# Leakage profile for a raised-cosine beam: limits and scaling

## The power balance

A single guided mode enters a grating at $x=0$ with power $P_0$ and travels towards $x=L$. The grating is taken to be lossless and one-way: nothing is absorbed or reflected, and all power leaving the guide counts as radiated. Leakage is described by a local **power** rate $\alpha(x)$,

$$\frac{dP}{dx}=-\alpha(x)P(x),$$

so the mode amplitude decays at the rate $\alpha/2$. We prescribe the radiated power per unit length in the grating plane, integrated across the width, and leave the phase unspecified:

$$\alpha P=fP_0S(x),\qquad \int_0^L S\,dx=1.$$

Here $f$, with $0<f\le 1$, is the fraction of the input to be radiated.

> **Predict.** If $S$ is symmetric about the centre, is $\alpha$ symmetric too?

Define $F(x)=\int_0^x S\,dx'$. Integrating $dP/dx=-fP_0S$ gives $P=P_0(1-fF)$, and dividing the prescribed emission by this power gives

$$\alpha(x)=\frac{S(x)}{1/f-F(x)}. \tag{1}$$

For complete radiation this becomes $S/(1-F)$. The denominator falls along the grating, so a symmetric beam needs stronger leakage in the downstream half, where less power remains.

Since $\alpha=-d\ln P/dx$, every profile obeys

$$\int_0^L\alpha\,dx=-\ln(1-f). \tag{2}$$

A bounded rate on a finite length therefore cannot reach $f=1$.

## Dimensional analysis

Take the raised-cosine beam $S=[1-\cos(2\pi x/L)]/L$ for a free-space link. With $u=x/L$ and $s=LS$,

$$s=2\sin^2\pi u,\qquad F=u-\frac{\sin 2\pi u}{2\pi}.$$

> **Predict.** What happens to the rate if the beam is made twice as long at the same $f$?

The input power has cancelled, $\alpha$ is an inverse length, and $L$ is the sole length in the prescription. Hence

$$\alpha=\frac{g(u,f)}{L},\qquad g=\frac{s}{1/f-F}.$$

Doubling $L$ halves the rate at each corresponding point. The remaining limits concern the pure numbers $u$ and $f$.

## Weak extraction and the entrance

Expanding the denominator as a geometric series in $fF$ gives

$$g=fs\,[1+fF+O(f^2)].$$

At small $f$ the rate copies the beam, and the first correction compensates for the power already radiated.

Near the entrance $F=O(u^3)$, so at any fixed $f$ the leading correction comes from the sine:

$$g=2\pi^2fu^2\left[1-\frac{\pi^2u^2}{3}+O(u^3)\right].$$

## The exit: two limits that do not commute

Introduce the distance from the exit, $v=1-u$, and the ratio of transmitted to radiated power, $\varepsilon=(1-f)/f$. Then

$$g=\frac{2\sin^2\pi v}{\varepsilon+T},\qquad T=1-F=v-\frac{\sin 2\pi v}{2\pi}. \tag{3}$$

> **Predict.** The beam vanishes at the exit. Does the rate vanish there as well?

For small $v$,

$$s=2\pi^2v^2\left[1-\frac{\pi^2v^2}{3}+\dots\right],\qquad T=\frac{2\pi^2v^3}{3}\left[1-\frac{\pi^2v^2}{5}+\dots\right].$$

The answer depends on which term dominates the denominator of (3). At fixed $\varepsilon>0$ the rate vanishes:

$$g=\frac{2\pi^2v^2}{\varepsilon}\left[1-\frac{\pi^2v^2}{3}+O(v^3)\right].$$

At $\varepsilon=0$ it diverges:

$$g=\frac{3}{v}\left[1-\frac{2\pi^2v^2}{15}+O(v^4)\right].$$

For small $\varepsilon$ the two leading forms cross at $v_c=(3\varepsilon/2\pi^2)^{1/3}$, where the power still to be radiated equals the transmitted power to leading order. To resolve this layer, set $q=(3\pi\varepsilon)^{1/3}$ and $v=qy/\pi$. As $q\to0$ at fixed $y$,

$$qg\to\frac{6\pi y^2}{1+2y^3}.$$

This function peaks at $y=1$ with the value $2\pi$. The layer thus narrows as $\varepsilon^{1/3}$ while its height grows as $\varepsilon^{-1/3}$.

## The peak rate at any extraction

> **Predict.** For $f<1$, does the largest rate lie before or after the beam centre?

Differentiating $g$ with respect to $u$, with $F'=s$, gives

$$g'=g\left(\frac{s'}{s}+g\right).$$

At an interior stationary point $u_*$, the value $G=g(u_*)$ therefore equals $-s'/s=-2\pi\cot\pi u_*$. Because $G$ is positive, the point lies after the centre. Write $\theta=\pi(1-u_*)$, with $0<\theta<\pi/2$, so that $G=2\pi\cot\theta$. Equation (3) then requires

$$\pi\varepsilon+\theta-\sin\theta\cos\theta=\frac{\sin^3\theta}{\cos\theta},$$

which simplifies to

$$\tan\theta-\theta=\pi\varepsilon.$$

The left side rises monotonically from zero to infinity, so there is one root. It is the maximum, since $g$ vanishes at both ends and is positive between them. Eliminating $\theta$ relates the peak $G=\alpha_{\max}L$ to the extraction:

$$\varepsilon=\frac{2}{G}-\frac{1}{\pi}\arctan\frac{2\pi}{G},\qquad u_*=1-\frac1\pi\arctan\frac{2\pi}{G}. \tag{4}$$

## Two regimes and their crossover

> **Predict.** Which value of $G$ separates the small-$G$ and large-$G$ expansions of (4)?

For small $G$, use $\arctan(2\pi/G)=\pi/2-\arctan(G/2\pi)$:

$$\varepsilon=\frac2G-\frac12+\frac{G}{2\pi^2}+O(G^3). \tag{5}$$

Inverting with $1/f=1+\varepsilon$ gives

$$G=2f+f^2+O(f^3),\qquad u_*=\frac12+\frac{f}{\pi^2}+O(f^2).$$

For large $G$, the first term of the arctangent series cancels $2/G$, leaving

$$\varepsilon=\frac{8\pi^2}{3G^3}\left[1-\frac{12\pi^2}{5G^2}+O(G^{-4})\right]. \tag{6}$$

With $t=2\pi/G$, the cube root of (6) reads $q=t[1-t^2/5+O(t^4)]$. Inverting, and using $\theta=\arctan t$,

$$G=\frac{2\pi}{q}\left[1-\frac{q^2}{5}+O(q^4)\right],\qquad 1-u_*=\frac q\pi\left[1-\frac{2q^2}{15}+O(q^4)\right].$$

The leading terms reproduce the peak of the exit layer.

The arctangent series has unit radius of convergence, so series (5) converges for $G<2\pi$ and series (6) for $G>2\pi$. We define the crossover by this common boundary. There $u_*=3/4$ and $f=(3/4+1/\pi)^{-1}$, which is 0.936.

## A ceiling on the rate

Suppose the rate may take any value from zero to a ceiling $\alpha_c$. This adds one dimensionless group, $\Lambda=\alpha_cL$. Since $G$ increases with $f$, the beam can be formed if and only if $G(f)\le\Lambda$. The shortest grating has $L_{\min}=G(f)/\alpha_c$, and the largest extraction at a given length is

$$f_{\max}=\left[1+\frac2\Lambda-\frac1\pi\arctan\frac{2\pi}{\Lambda}\right]^{-1}.$$

> **Predict.** Does the transmitted power fall exponentially as the grating and its beam are lengthened?

It falls as a power law. Equations (5) and (6) give, for small and large $\Lambda$ respectively,

$$f_{\max}=\frac\Lambda2\left[1-\frac\Lambda4+O(\Lambda^2)\right],$$

$$1-f_{\max}=\frac{8\pi^2}{3\Lambda^3}\left[1-\frac{12\pi^2}{5\Lambda^2}+O(\Lambda^{-3})\right].$$

To leading order, doubling a short grating doubles the extraction, and doubling a long one divides the transmitted power by 8. The crossover length is $2\pi/\alpha_c$.

## Numbers for the link

Take $L$ = 0.2 mm and $f$ = 0.95, with an assumed ceiling $\alpha_c$ = 40 mm⁻¹ for a model grating. Equation (4) places the peak at $x$ = 0.153 mm, with a rate of 35.1 mm⁻¹, below the ceiling. The mean rate from (2) is 15.0 mm⁻¹.

The table compares the root of (4) with the two-term expansion for each side of the crossover.

| $f$ | $u_*$ | $G$ from (4) | $2f+f^2$ | $(2\pi/q)(1-q^2/5)$ | $L_{\min}$ (mm) |
|---|---|---|---|---|---|
| 0.1 | 0.511 | 0.211 | 0.210 | – | 0.00527 |
| 0.5 | 0.570 | 1.40 | 1.25 | – | 0.0350 |
| 0.95 | 0.767 | 7.01 | – | 6.94 | 0.175 |
| 0.99 | 0.859 | 13.2 | – | 13.2 | 0.330 |
| 0.999 | 0.933 | 29.5 | – | 29.5 | 0.737 |

In the last three rows the expansion agrees with the root to within 2 percent.

The root of (4) is compared in the figure with just the leading term of each expansion, $2f$ and $2\pi/q$, as a function of $\varepsilon=(1-f)/f$. The peak rate lies between the two, approaching $2f$ at weak extraction (large $\varepsilon$) and growing as $\varepsilon^{-1/3}$ when little power is transmitted. It passes the crossover value $2\pi$ at $\varepsilon$ = 0.0683, where the exit-layer form is already much the closer one.

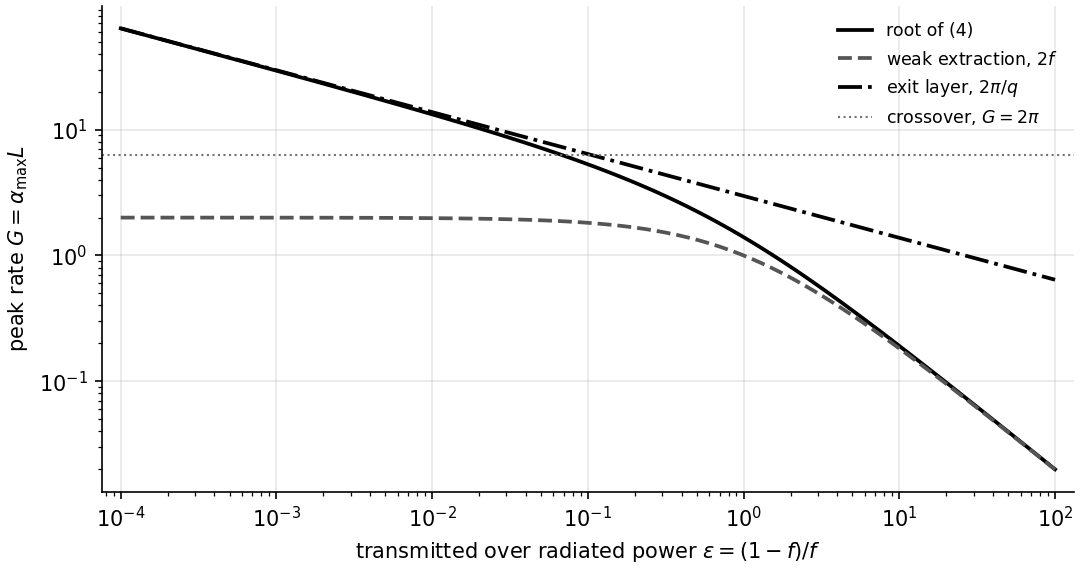

> **Predict.** The model's crossover length is 0.157 mm. Operating at the ceiling, will doubling $L$ reduce the transmitted power by the full factor of 8?

The present length has $\Lambda$ = 8.0, above the crossover, and transmits 3.67 percent at the ceiling. Twice the length transmits 0.586 percent, a reduction by a factor of 6.26. This is less than 8, in the direction set by the negative correction in (6), which lowers the transmission of the shorter grating proportionally more.